Quality factor against pressure for a squeeze film with first-order slip

Statement

A plate vibrates at right angles to a fixed wall, from which it is separated by a thin gas film of thickness h. At its edge the film is open to gas at pressure p and temperature T. Under premises P1 to P7 below, the quality factor Q of the vibration obeys

1/Q = 1/Q_i + (1/Q_v)·p/(p + p_s),   (1)

with the slip pressure

p_s = 6·[(2 − α)/α]·(μ/h)·√(πkT/(2m)).   (2)

Here μ is the viscosity of the gas, m the mass of one molecule, k Boltzmann's constant and α the tangential momentum accommodation coefficient of the two surfaces. Q_i is the intrinsic quality factor, that of the resonator without gas. Q_v is the quality factor that the film alone would give if the gas did not slip:

Q_v = Mω₀h³/(12μG).   (3)

M is the generalised mass and ω₀ the natural angular frequency of the mode. The geometric factor G follows from the region A covered by the plate and from the mode shape φ(x, y):

G = ∫ψφ dA,  where −∇²ψ = φ in A and ψ = 0 on the edge of A.   (4)

None of Q_i, Q_v and p_s depends on p. The outline of the plate and the shape of the mode enter Q_v and do not enter p_s.

Premises and conventions

The fixed wall is the plane z = 0, and z points into the gas. The symbol ∇ is the gradient in x and y, and u is the gas velocity parallel to the wall. The local pressure is P = p + p₁, where p₁ is the excess over the ambient value, and ρ is the gas density. The angular frequency of the motion is ω. Four abbreviations are used:

σ = (2 − α)/α,  v₀ = √(πkT/(2m)),  λ = μv₀/p,  Kn = λ/h.   (5)

The third of these is the definition of the mean free path in this entry, and Kn is the Knudsen number.

P1. One mode. The face of the plate covers a bounded region A and at rest is parallel to the wall. It moves along z, so that the local gap is H = h + q(t)φ(x, y). The coordinate q obeys

M·d²q/dt² + c_i·dq/dt + Kq = F + F_d,   (6)

where F is the generalised force of the film and F_d that of the drive. M, the stiffness K and the intrinsic damping coefficient c_i do not depend on p. The gas acts on the resonator through the excess pressure p₁ on the face, and every other surface feels the uniform pressure p.

P2. Thin, open film. The gap is much smaller than the lateral length w over which the flow varies, and terms of relative order (h/w)² are dropped. On the edge of A the pressure is the ambient one, p₁ = 0.

P3. Gas. The gas is ideal, consists of one species and has everywhere the temperature T of the walls, so that ρ = Pm/(kT). It is a Newtonian fluid whose viscosity does not depend on pressure. The walls are impermeable.

P4. First-order slip. Kn ≪ 1. The molecules that arrive at a wall have the velocity distribution of the sheared gas, taken to first order in the shear stress and continued up to the wall; it is written out in (8). A fraction α of them, with 0 < α ≤ 1, is re-emitted diffusely, with no mean tangential velocity relative to the wall. The rest are reflected specularly. Both walls have the same α.

P5. Small amplitude. |qφ| ≪ h and |p₁| ≪ p, and the equations are linearised in q and p₁.

P6. No gas inertia. The Reynolds number Re = ρωh²/μ is much less than 1, and the acceleration of the gas is dropped from its momentum balance.

P7. No gas compression. The change of the gas density with time is dropped from the mass balance. The corresponding condition is

s = 12μω/[h²(p + p_s)κ*] ≪ 1.   (7)

Here κ* is the smallest eigenvalue of −∇² on A, with zero values on the edge, that has an eigenfunction not orthogonal to φ.

The natural frequency is ω₀ = √(K/M). The quality factor is defined as Q = 2πE/ΔE for a steady harmonic motion at ω₀, where E is the energy stored in the resonator and ΔE the energy lost in one cycle.

Proof

Step 1. The slip condition

Consider the gas next to the wall z = 0. Let it move along x with the velocity u_s at the wall, and let it carry the shear stress τ = μ·∂u/∂z. Write C for the velocity of a molecule relative to the gas, and n = P/(kT) for the number density. The distribution meant in P4 is

f = f₀·[1 − (τ/P)·mC_xC_z/(kT)],  f₀ = n·(m/(2πkT))^(3/2)·exp(−mC²/(2kT)).   (8)

In the Maxwell distribution f₀ the components of C are independent, with zero mean and mean square kT/m. The flux of x-momentum in the direction of +z is therefore

∫mC_xC_z·f d³C = −(τ/P)·(m²/(kT))·n·(kT/m)² = −τ.

So (8) carries the momentum τ towards the wall per unit area and time, as a Newtonian fluid with this shear stress must.

The arriving molecules are those with C_z < 0. Each brings the tangential momentum m(u_s + C_x), and together they bring, per unit area and time,

J = ∫m(u_s + C_x)(−C_z)·f d³C,  taken over C_z < 0.

Terms odd in C_x integrate to zero, which leaves two. The first is mu_s times the arrival rate of f₀. That rate is n·√(kT/(2πm)) = nv̄/4, where v̄ = √(8kT/(πm)) is the mean speed. The second comes from the stress term of (8). Its integrand is even in C_z, so the half space gives half of the full value τ. Hence

J = ρv̄u_s/4 + τ/2.

The specularly reflected molecules take their tangential momentum away again, and the diffusely emitted ones take none away on average. The wall thus keeps αJ. By conservation of momentum this equals the flux τ that the gas delivers:

τ = α·(ρv̄u_s/4 + τ/2).

Solving for the velocity at the wall gives

u_s = [(2 − α)/α]·2τ/(ρv̄).

With ρ = Pm/(kT) one has 2/(ρv̄) = (2kT/(Pm))·√(πm/(8kT)) = v₀/P. The slip condition is therefore

u_s = ℓ·∂u/∂z,  ℓ = σμv₀/P.   (9)

The length ℓ is the slip length, and at the ambient pressure it equals σλ. The argument applies to each tangential component separately. At the face of the plate the normal into the gas points along −z, so the sign of the derivative is reversed there.

Step 2. The flow along the gap

Let V be the scale of the lateral velocity. By continuity the velocity along z is of order Vh/w. In the viscous force the lateral derivatives are smaller than the derivatives across the gap by the factor (h/w)². The lateral momentum balance then requires pressure differences of order μVw/h² along the film. The balance along z allows differences of order μV/w across it, again smaller by (h/w)². By P2 the pressure is therefore independent of z, and by P6 the Navier–Stokes equation reduces to

μ·∂²u/∂z² = ∇P.   (10)

Neither wall moves sideways, so the boundary conditions are u = ℓ·∂u/∂z at z = 0 and u = −ℓ·∂u/∂z at z = H. Two integrations of (10) give u = (∇P/(2μ))·z² + a₁z + a₀, with vectors a₁ and a₀ that do not depend on z. The first condition gives a₀ = ℓa₁. The second becomes

(∇P/(2μ))·H·(H + 2ℓ) + a₁·(H + 2ℓ) = 0,

so that a₁ = −H∇P/(2μ). The profile is

u = −(∇P/(2μ))·[z(H − z) + ℓH].   (11)

It is the no-slip parabola plus a uniform velocity. The integral of z(H − z) across the gap is H³/6, and that of ℓH is ℓH². The volume flow per unit width is thus

Φ = ∫u dz = −(H³/(12μ))·(1 + 6ℓ/H)·∇P.   (12)

For a given pressure gradient, slip multiplies the flow by 1 + 6ℓ/H. In the state of rest, H = h and P = p, and (9) gives

6ℓ/h = 6σμv₀/(hp) = p_s/p.   (13)

This is the origin of the pressure p_s in (2). From here on ℓ denotes the slip length at the ambient pressure, and

η = 1/(1 + 6ℓ/h) = p/(p + p_s).   (14)

Step 3. The mass balance

The film holds the mass ρH per unit area and carries the mass flow ρΦ per unit width. No gas passes through the walls, so ∂(ρH)/∂t + ∇·(ρΦ) = 0. By P3 the density is a constant times P, and therefore

∂(PH)/∂t + ∇·(PΦ) = 0.   (15)

Insert P = p + p₁ and H = h + qφ, and write q̇ for dq/dt. To first order the time derivative is h·∂p₁/∂t + pφq̇. The flow Φ is already of first order, because it contains ∇P = ∇p₁. Every factor that multiplies this gradient may thus be given its value at rest. With (12) and (13),

PΦ = −(h³/(12μ))·(p + p_s)·∇p₁.

Division of (15) by h gives the linearised Reynolds equation with slip:

∂p₁/∂t − D∇²p₁ = −(p/h)·φq̇,  D = h²(p + p_s)/(12μ).   (16)

The first term is the change of density with time. P7 removes it. Since p/(hD) = 12μη/h³, what remains is

∇²p₁ = (12μη/h³)·φq̇,  with p₁ = 0 on the edge.   (17)

Step 4. The force of the film

Equation (17) is Poisson's equation with zero boundary values, whose solution on a bounded region is unique. Comparison with (4) shows that the solution is

p₁ = −(12μη/h³)·q̇·ψ(x, y).   (18)

A change dq moves the face away from the wall by φ·dq, and the excess pressure does the work dq·∫p₁φ dA. The generalised force is therefore

F = ∫p₁φ dA = −c_f·q̇,  c_f = η·c_v,  c_v = 12μG/h³.   (19)

Green's identity, with ψ = 0 on the edge, gives

G = −∫ψ∇²ψ dA = ∫|∇ψ|² dA.   (20)

Hence G > 0 for every mode shape that is not zero. The force is proportional to the velocity and opposes it, so the film adds damping and adds neither stiffness nor mass. For ℓ = 0 the factor η is 1, which identifies c_v as the no-slip damping coefficient. The problem (4) contains no property of the gas, so slip changes the size of the pressure field (18) and leaves its shape unchanged.

Step 5. The quality factor

With (19), the equation of motion (6) is that of a linear oscillator with the damping coefficient c_i + c_f. For q = q₀·cos ω₀t the stored energy is

E = Mq̇²/2 + Kq²/2 = Mω₀²q₀²/2.

The damping forces take away the power (c_i + c_f)·q̇². The mean of q̇² is ω₀²q₀²/2 and the period is 2π/ω₀, so

ΔE = π·(c_i + c_f)·ω₀q₀².

The definition of Q gives

1/Q = ΔE/(2πE) = c_i/(Mω₀) + η·c_v/(Mω₀).   (21)

The first term is 1/Q_i, with Q_i = Mω₀/c_i. In the second, Mω₀/c_v is the Q_v of (3), and η = p/(p + p_s) by (14). This is (1). By P1 and P3 none of M, K, c_i and μ depends on p, so neither do Q_i, Q_v and p_s. The proof is complete.

Where the energy goes

The power lost to the film can also be found from the flow. By (11), the velocity gradient is ∂u/∂z = −(∇p₁/(2μ))·(h − 2z). Viscous friction inside the gas dissipates, per unit area of the film,

∫μ·|∂u/∂z|² dz = (h³/(12μ))·|∇p₁|².

At each wall a shear stress of size h·|∇p₁|/2 acts through a slip velocity of size ℓh·|∇p₁|/(2μ). The two walls together dissipate

ℓh²·|∇p₁|²/(2μ) = (h³/(12μ))·(p_s/p)·|∇p₁|².

The sum of the two parts is (h³/(12μη))·|∇p₁|². Insert (18), integrate over A and use (20). The total is (12μη/h³)·G·q̇² = c_f·q̇², in agreement with (19).

The fraction p/(p + p_s) of the film loss thus arises inside the gas, and the fraction p_s/(p + p_s) at the walls. Slip adds a channel of loss and still lowers the total. The reason is that the motion of the plate fixes the flow: the pressure gradient needed to drive it falls by the factor η, its square falls by η², and the loss per unit squared gradient rises by 1/η.

The size of the compression term

The term dropped under P7 can be bounded by solving (16) in full. Let e_j be the orthonormal eigenfunctions of −∇² on A that vanish on the edge, and let κ_j > 0 be their eigenvalues. Expand the mode shape as φ = Σφ_j·e_j. Then (4) gives

ψ = Σ(φ_j/κ_j)·e_j,  G = Σφ_j²/κ_j.

Take q = q₀·exp(iωt), with the real part understood. By (16), the component of p₁ along e_j is −(p/h)·φ_j·iωq/(Dκ_j + iω). The force ∫p₁φ dA is then

F = −iωq·(p/h)·Σφ_j²/(Dκ_j + iω).

Put s_j = ω/(Dκ_j) and separate real and imaginary parts. The result is F = −(iωc + K_g)·q, with

c = (12μη/h³)·Σ(φ_j²/κ_j)/(1 + s_j²),

K_g = ω·(12μη/h³)·Σ(φ_j²/κ_j)·s_j/(1 + s_j²).

Here c is the damping coefficient with compression included, and K_g is the stiffness of the gas. In every term that contributes, the weight φ_j²/κ_j is positive and κ_j ≥ κ*. Thus 0 < s_j ≤ s, with s = ω/(Dκ*) as in (7). The weights add up to G, and so

c_f/(1 + s²) ≤ c ≤ c_f,  0 ≤ K_g ≤ s·ω·c_f.   (22)

Compression lowers the film damping by a fraction of at most s². Define the quality factor of the film as Q_f = Mω₀/c_f = Q_v/η. At ω = ω₀ the second bound then reads K_g/K ≤ s/Q_f.

The size of the inertia term

To find the leading effect of the term dropped under P6, keep P7 and restore the acceleration in (10). For the time factor exp(iωt) the linearised balance is μ·∂²u/∂z² − iωρu = ∇p₁. Expand in the frequency:

u = −(∇p₁/μ)·[U + (iωρ/μ)·U₁ + …].

With primes for derivatives in z, the two lowest orders give U″ = −1 and U₁″ = U. Both functions obey the slip conditions, and U = [z(h − z) + ℓh]/2 by (11). Integrate U₁U″ twice by parts. The boundary terms cancel, because U and U₁ obey the same conditions, and so

∫U₁ dz = −∫U₁U″ dz = −∫U·U₁″ dz = −∫U² dz.

With ξ = ℓ/h, the integrals across the gap are ∫U dz = (h³/12)·(1 + 6ξ) and ∫U² dz = (h⁵/120)·(1 + 10ξ + 30ξ²). To first order in Re, inertia therefore multiplies the flow (12) by 1 − iε, where

ε = (Re/10)·(1 + 10ξ + 30ξ²)/(1 + 6ξ).   (23)

The plate fixes the flow, so the pressure and the force are multiplied by 1 + iε to the same order. The force becomes F = −iωc_f·q + εωc_f·q. The new term is that of an added mass M_g = εc_f/ω. To first order in Re the damping is unchanged, and at ω = ω₀ the relative added mass is M_g/M = ε/Q_f.

Consequences

Range of pressure. By (13), p_s/p = 6σ·Kn. The premise Kn ≪ 1 therefore confines (1) to pressures p ≫ p_s/(6σ). Within that range the film damping lies below its no-slip value by the fraction p_s/(p + p_s).

Sensitivity to pressure. The derivative of 1/Q with respect to ln p is (1/Q_f)·p_s/(p + p_s). Hence

d ln Q/d ln p = −(Q/Q_f)·p_s/(p + p_s).   (24)

Both Q/Q_f and p_s/(p + p_s) lie between 0 and 1. So Q falls as the pressure rises, and it falls more slowly than 1/p.

A straight line. Subtracting 1/Q_i from (1) and taking the reciprocal gives

Q_f = 1/(1/Q − 1/Q_i) = Q_v + Q_v·p_s/p.   (25)

As a function of 1/p, the quality factor of the film is a straight line with intercept Q_v and slope Q_v·p_s. The ratio of slope to intercept is p_s, whatever the values of M and G. With μ, m, T and h known, it gives σ = p_s·h/(6μv₀) and then α = 2/(1 + σ).

Dependence on the gap. Equations (14) and (19) combine to c_f = 12μG/[h²(h + 6ℓ)]. At fixed pressure, d ln c_f/d ln h = −(2 + η). Slip thus weakens the inverse cube law of the no-slip film.

The geometric factor of a tilting rectangle

Let the plate cover −b/2 < x < b/2 and −L/2 < y < L/2, and let it tilt about the line x = 0. Then q is the tilt angle, φ = x, M is the moment of inertia and K is the torsional stiffness. On the width of the plate, x has the Fourier series

x = Σa_n·sin(k_n·x),  k_n = 2πn/b,  a_n = (−1)^(n+1)·b/(πn),

where the index n now runs over the positive integers. Each sine vanishes at x = ±b/2. For each term, (4) becomes an ordinary differential equation in y, with a constant source and zero values at y = ±L/2. Solving it gives

ψ = Σ(a_n/k_n²)·[1 − cosh(k_n·y)/cosh(k_n·L/2)]·sin(k_n·x).

In G = ∫ψx dA, the integral of x·sin(k_n·x) over the width is a_n·b/2. The integral of the square bracket over the length is L − (2/k_n)·tanh(k_n·L/2). Therefore

G = (Lb⁵/(8π⁴))·Σ(1/n⁴)·[1 − (b/(πnL))·tanh(πnL/b)].

With Σ1/n⁴ = π⁴/90 this becomes

G = β·Lb⁵/720,  β = 1 − (90b/(π⁵L))·Σtanh(πnL/b)/n⁵,   (26)

and the no-slip damping coefficient is

c_v = β·μLb⁵/(60h³).   (27)

The eigenfunctions that overlap φ = x are odd in x and even in y. The lowest of them is sin(2πx/b)·cos(πy/L), so κ* = π²·(4/b² + 1/L²).

A bound on the pressure is needed for P5. The function ψ₀ = x·(b²/4 − x²)/6 satisfies −∇²ψ₀ = x. On the half plate x > 0, the difference ψ₀ − ψ is harmonic and is not negative on the boundary, while ψ has a positive source and zero boundary values. The maximum principle gives 0 ≤ ψ ≤ ψ₀ there, and ψ is odd in x. The largest value of ψ₀ is b³/(72√3), reached at x = b/(2√3). For a tilt amplitude q₀ at the frequency ω₀, (18) then gives

|p₁| ≤ μη·ω₀q₀·b³/(6√3·h³).   (28)

Numerical illustration: an aluminium mirror in carbon dioxide

A tilting aluminium mirror lies h = 5 µm above its substrate, in carbon dioxide at p = 0.2 bar and T = 300 K. The molecular mass is m = 44 amu. The gas is modelled with an assumed viscosity μ = 1.5 × 10⁻⁵ Pa·s and an assumed accommodation coefficient α = 0.9.

The mirror is modelled as a rigid sheet in the plane of its axis. Its assumed dimensions are b = 200 µm and L = 200 µm, and its assumed mass per unit area is m_A = 0.03 kg/m². It hangs on two massless hinges, which are round single-crystal rods along a cube axis, of assumed radius r = 3 µm and assumed length d = 50 µm. The intrinsic quality factor is assumed to be Q_i = 1000, and the tilt amplitude is assumed to be q₀ = 0.001 rad. The shear constant of aluminium is C₄₄ = 28.34 GPa, a compiled room-temperature value listed by Blaschke. The results below rest on the assumed parameters and are those of this model.

The resonator. A twist q shears a hinge by r′q/d at the distance r′ from its axis. For a rod along a cube axis the stress is C₄₄ times this shear. Multiplying by the lever arm r′ and integrating over the section gives the torque πC₄₄r⁴q/(2d). For the two hinges and the sheet,

K = πC₄₄r⁴/d = 1.44 × 10⁻⁷ N·m,

M = m_A·Lb³/12 = 4.00 × 10⁻¹⁸ kg·m².

The natural frequency is ω₀/(2π) = 30.2 kHz.

The film without slip. Equation (26) gives β = 0.696, and (27) gives c_v = 8.91 × 10⁻¹⁴ N·m·s. Hence

Q_v = Mω₀/c_v = 8.52.

The slip. From (5), v₀ = 298 m/s, λ = 224 nm and σ = 1.22. The slip length is ℓ = 274 nm, and (2) gives

p_s = 6.56 kPa = 0.0656 bar.

The factor by which slip reduces the film damping is η = p/(p + p_s) = 0.753.

The small parameters. The Knudsen number of P4 is Kn = 0.0448. With w = 1/√κ* = 28.5 µm as the lateral length, the parameter of P2 is (h/w)² = 0.031. For P5, the edge of the mirror moves by the fraction 0.020 of the gap, and (28) bounds |p₁|/p by 6.6 × 10⁻⁴. For P6, Re = 0.11 and ε = 0.014, which corresponds to an added moment of inertia of 0.12 % of M. For P7, s = 0.042. By (22), compression lowers the film damping by at most 0.17 % and adds at most 0.37 % to the stiffness.

The quality factor. The film alone gives Q_f = Q_v/η = 11.3, and (1) gives

Q = 11.2.

The intrinsic loss is 1.1 % of the total. Of the loss in the film, 24.7 % arises at the walls. The slope (24) is d ln Q/d ln p = −0.244. Without slip the same mirror would have Q = 1/(1/Q_i + 1/Q_v) = 8.45, so at 0.2 bar slip raises its quality factor by 32 %.

How much does slip raise Q at other pressures and for other surfaces? The plot shows (1) for the same mirror, at h = 5 µm and T = 300 K, for the assumed α = 0.9 and for one smaller and one larger value: Q is higher for smaller α, and with rising pressure every curve falls towards the no-slip value 8.45. The premises hold less well at both ends, since Kn exceeds 0.1 to the left of the marked pressure and Re reaches 0.56 at 1 bar.

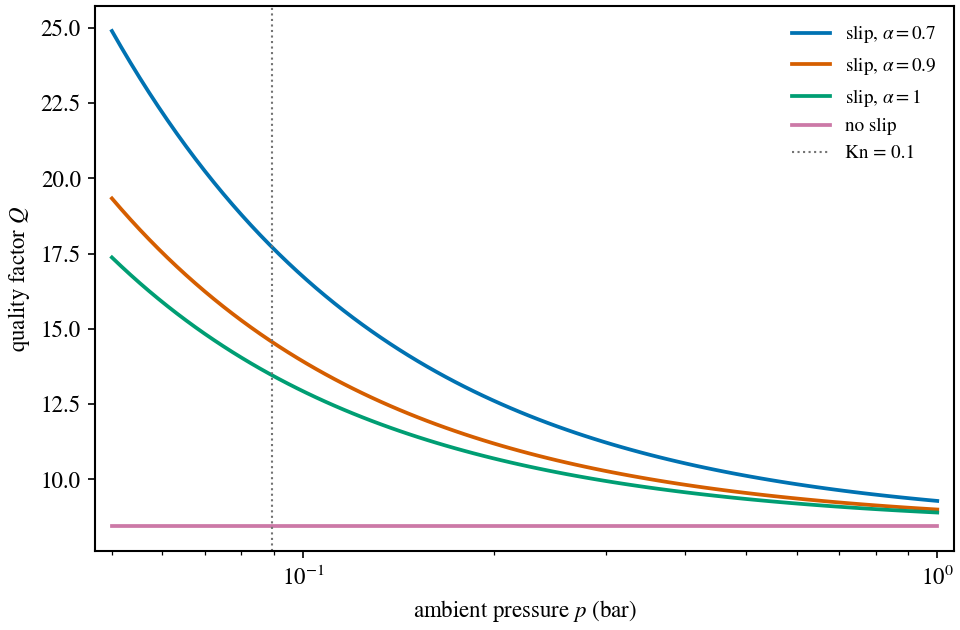

